# Can an oscillating strain push ammonia synthesis uphill?

**Student:** I want to make ammonia beyond its equilibrium amount. I take a metal film on a piezoelectric layer and swing the strain. Strong binding pulls nitrogen in, weak binding throws ammonia out. Surely that pumps?

**Lecturer:** Let's test it on the smallest model: one pair of sites, either empty or holding two N atoms, with probability $\theta$ of being occupied. Two lumped channels join the two states:

1. N₂ + empty pair ⇌ 2N*
2. 2N* + 3H₂ ⇌ 2NH₃ + empty pair

One turn makes two NH₃. The gas composition is held fixed, and the turn costs the gas a free energy $\Delta$, so $\Delta>0$ means uphill. Put the empty pair with N₂ + 3H₂ at zero, the occupied pair with 3H₂ at $E$, and the empty pair with 2NH₃ at $\Delta$. The saddles lie at $B_1$ and $B_2$ on the same scale. With $+$ for the direction of synthesis,

$$k_1^+=\nu e^{-B_1/kT},\quad k_1^-=\nu e^{(E-B_1)/kT},\quad k_2^+=\nu e^{(E-B_2)/kT},\quad k_2^-=\nu e^{(\Delta-B_2)/kT}.$$

The net fluxes are $J_1=k_1^+(1-\theta)-k_1^-\theta$ and $J_2=k_2^+\theta-k_2^-(1-\theta)$, with $\dot\theta=J_1-J_2$. We look at the settled cycle, where $\theta$ has the period of the strain.

**Student:** Fine. Now swing $E$ and leave the barriers alone.

**Lecturer:** Then average over a period, with $X_0=\langle 1-\theta\rangle$ and $X_1=\langle e^{E/kT}\theta\rangle$. The constant saddle factors come out of the averages:

$$\langle J_1\rangle=\nu e^{-B_1/kT}(X_0-X_1),\qquad \langle J_2\rangle=\nu e^{-B_2/kT}(X_1-e^{\Delta/kT}X_0).$$

Since $\theta$ returns to its start, both equal one mean flux $\langle J\rangle$. Multiply each by its $e^{B/kT}$ and add; $X_1$ drops out:

$$\langle J\rangle=\frac{\nu X_0\,(1-e^{\Delta/kT})}{e^{B_1/kT}+e^{B_2/kT}}.$$

At $\Delta=0$ this is zero for every periodic $E(t)$. For $\Delta>0$ it is negative: ammonia decomposes.

**Student:** But nitrogen does enter in the strong half!

**Lecturer:** Yes, and at $\Delta=0$ the same share of it leaves by channel 1 in the weak half. Changing $E$ doesn't change how traffic divides between the doors.

**Student:** What if "fixed barrier" means fixed activation energy for leaving the occupied state?

**Lecturer:** Then both saddles move along with $E$. A common shift multiplies all four rates by one factor, which merely changes the clock. At $\Delta=0$ the net transfer per period is still zero. You need the difference $B_1-B_2$ to change.

**Student:** So I swing the barriers and forget $E$.

**Lecturer:** At $\Delta=0$ and constant $E$, the equilibrium coverage $1/(1+e^{E/kT})$ balances each channel whatever the saddles do. Nothing flows. You need both motions, so let's solve that case.

## Both motions, in closed form

**Lecturer:** Switch suddenly between two halves of equal length $1/(2f)$. In half $a$, $E=-\varepsilon$, with $B_1=B_o$ (open) and $B_2=B_s$ (shut). In half $b$, $E=+\varepsilon$ and the saddles are exchanged. Within half $s$, define

$$\lambda_s=k_1^++k_1^-+k_2^++k_2^-,\quad \theta_s=\frac{k_1^++k_2^-}{\lambda_s},\quad p_s=\frac{k_1^++k_1^-}{\lambda_s},\quad j_s=\frac{k_1^+k_2^+-k_1^-k_2^-}{\lambda_s}.$$

Here $\theta_s$ is the resting coverage and $j_s$ the steady flux at frozen strain. Because $\dot\theta=-\lambda_s(\theta-\theta_s)$, we have $J_1=j_s+p_s\dot\theta$. The coverage rises by $D$ in half $a$ and falls by $D$ in half $b$, so the number of turns per period is

$$n=(p_a-p_b)D+\frac{j_a+j_b}{2f},\qquad D=\frac{\theta_a-\theta_b}{1/q_a+1/q_b-1},\qquad q_s=1-e^{-\lambda_s/(2f)}.$$

**Student:** Where does $D$ come from?

**Lecturer:** If half $a$ starts at $\theta_L$, exponential relaxation gives $D=(\theta_a-\theta_L)q_a$ and $D=(\theta_L+D-\theta_b)q_b$. Eliminate $\theta_L$.

**Student:** And both no-pumping cases are in there?

**Lecturer:** At $\Delta=0$, $j_s=0$ and $p_s=1/(1+e^{(B_1-B_2)/kT})$. Fixed saddles give $p_a=p_b$; fixed $E$ gives $\theta_a=\theta_b$, hence $D=0$. Either factor kills the product.

## Who pays?

**Student:** With both moving, I could pump against any $\Delta$ for free?

**Lecturer:** No. Each channel dissipates flux times affinity, which is never negative, since the affinity is $kT$ times the logarithm of forward over backward rate. With $\mu=E+kT\ln[\theta/(1-\theta)]$, the affinities are $-\mu$ and $\mu-\Delta$. Thus

$$-J_1\mu+J_2(\mu-\Delta)=-\mu\dot\theta-J_2\Delta\ge0.$$

Integrate over a period. The logarithm integrates to zero, and $-\oint E\,d\theta=\oint\theta\,dE=W$, the work done by the strain. So

$$n\Delta\le W,\qquad\text{or}\qquad \langle J\rangle\Delta\le f\oint\theta\,dE.$$

The saddles have cancelled. If they alone move, $W=0$ and uphill synthesis is impossible. For our square wave, $W=2\varepsilon D$: the level is lowered when coverage is low and raised when it is high.

**Student:** Numbers, please.

**Lecturer:** Take 600 K, $f$ = 10000 s⁻¹ and $\Delta$ = 0.1 eV for the uphill case. The model's assumed parameters are $\nu$ = 10¹³ s⁻¹, $\varepsilon$ = 0.2 eV, $B_o$ = 1.0 eV and $B_s$ = 1.2 eV. "Energy only" keeps the saddles at their half-$a$ values.

| Motion | $\Delta$ / eV | $n$ | $W$ / eV |
|---|---|---|---|
| Energy only | 0 | 0 | 0.336 |
| Energy and saddles | 0 | 0.804 | 0.336 |
| Energy only | 0.1 | −0.328 | 0.346 |
| Energy and saddles | 0.1 | 0.447 | 0.309 |

**Student:** The first two rows cost the same work, yet one pumps nothing!

**Lecturer:** At $\Delta=0$, exchanging the saddles leaves their summed rate factor unchanged, so both rows have the same coverage history. The work agrees; the doors differ.

In the last row $D$ = 0.773 and $p_a-p_b$ = 0.857. The swing carries 0.663 turns forward, while the steady fluxes contribute −0.216. The gas gains 0.0447 eV per period, a fraction 0.145 of the work. The remaining 0.265 eV is dissipated.

**Student:** Then slower switching should waste less and pump better.

**Lecturer:** Try $f$ = 1000 s⁻¹: $n$ = −1.42. The sign has turned. The swing term can't exceed one turn per period, but the backward leak grows with the period, because $k_1^+k_2^+/(k_1^-k_2^-)=e^{-\Delta/kT}<1$ makes both $j_s$ negative.

The switching frequency $f$ is varied in the plot of $n$ for motion of both energy and saddles, with $T$ = 600 K, $\nu$ = 10¹³ s⁻¹, $\varepsilon$ = 0.2 eV, $B_o$ = 1.0 eV and $B_s$ = 1.2 eV held fixed. At $\Delta=0$ slower switching does give more turns per period, up to a plateau. At $\Delta$ = 0.1 eV there is a best frequency instead: below it the leak takes over and turns the sign, above it the coverage has too little time to swing.

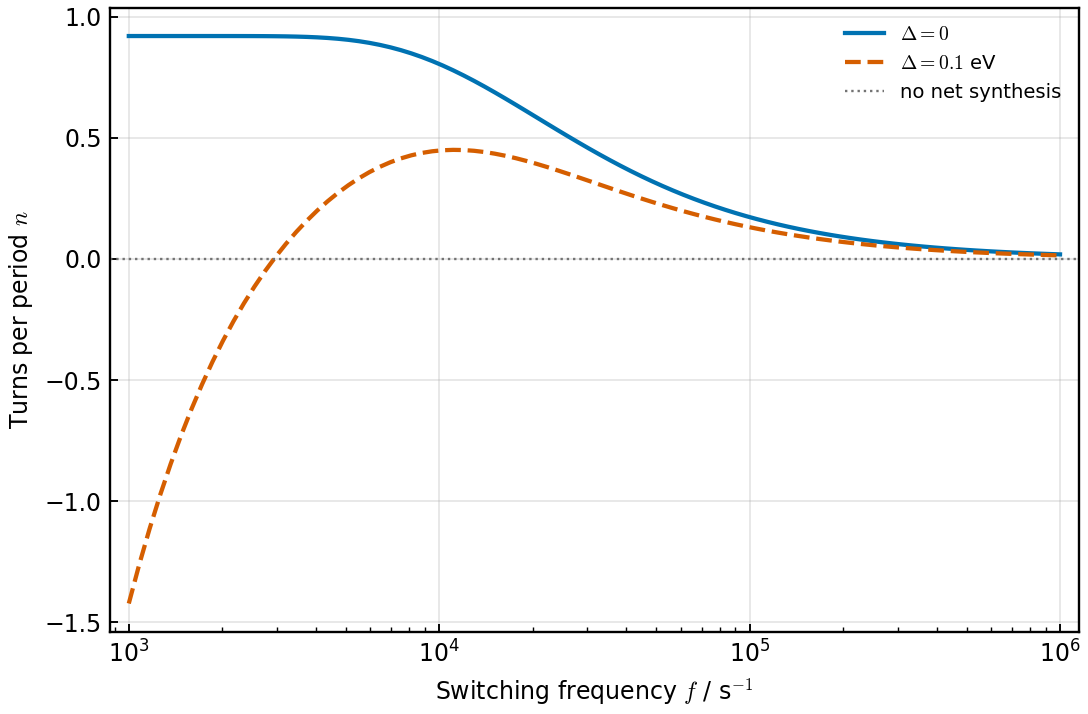

## The general statement

**Student:** Two states are easy. Why believe it for a real network?

**Lecturer:** Take any finite number of states, with rates $k_{ij}=\nu e^{(E_j-B_{ij})/kT}$ from $j$ to $i$, $B_{ij}=B_{ji}$, and no chemical driving. For fixed saddles set $X_j=\langle e^{E_j/kT}\theta_j\rangle$. Then

$$\langle J_{ij}\rangle=\nu e^{-B_{ij}/kT}(X_j-X_i).$$

Periodicity makes the mean flow into each state zero, so $\sum\langle J_{ij}\rangle(X_j-X_i)=0$, summed once over each link. No term is negative, so every mean current vanishes. For fixed energies, $\theta_i\propto e^{-E_i/kT}$ again balances every link at every instant.

**Student:** And the work bound?

**Lecturer:** With driving, let the gas free energy enter the ratio of forward to backward rates, as $\Delta$ did here. Sum flux times affinity over the links and integrate over a period. The terms $kT\ln\theta_i$ integrate to zero, leaving

$$\langle J\rangle\,\Delta\le f\oint\sum_i\theta_i\,dE_i.$$

Our model is this formula with the empty state's energy held at zero. So in this model your strain can drive the synthesis uphill only if it moves the level, changes the difference $B_1-B_2$ as well, and pays at least $\Delta$ per turn.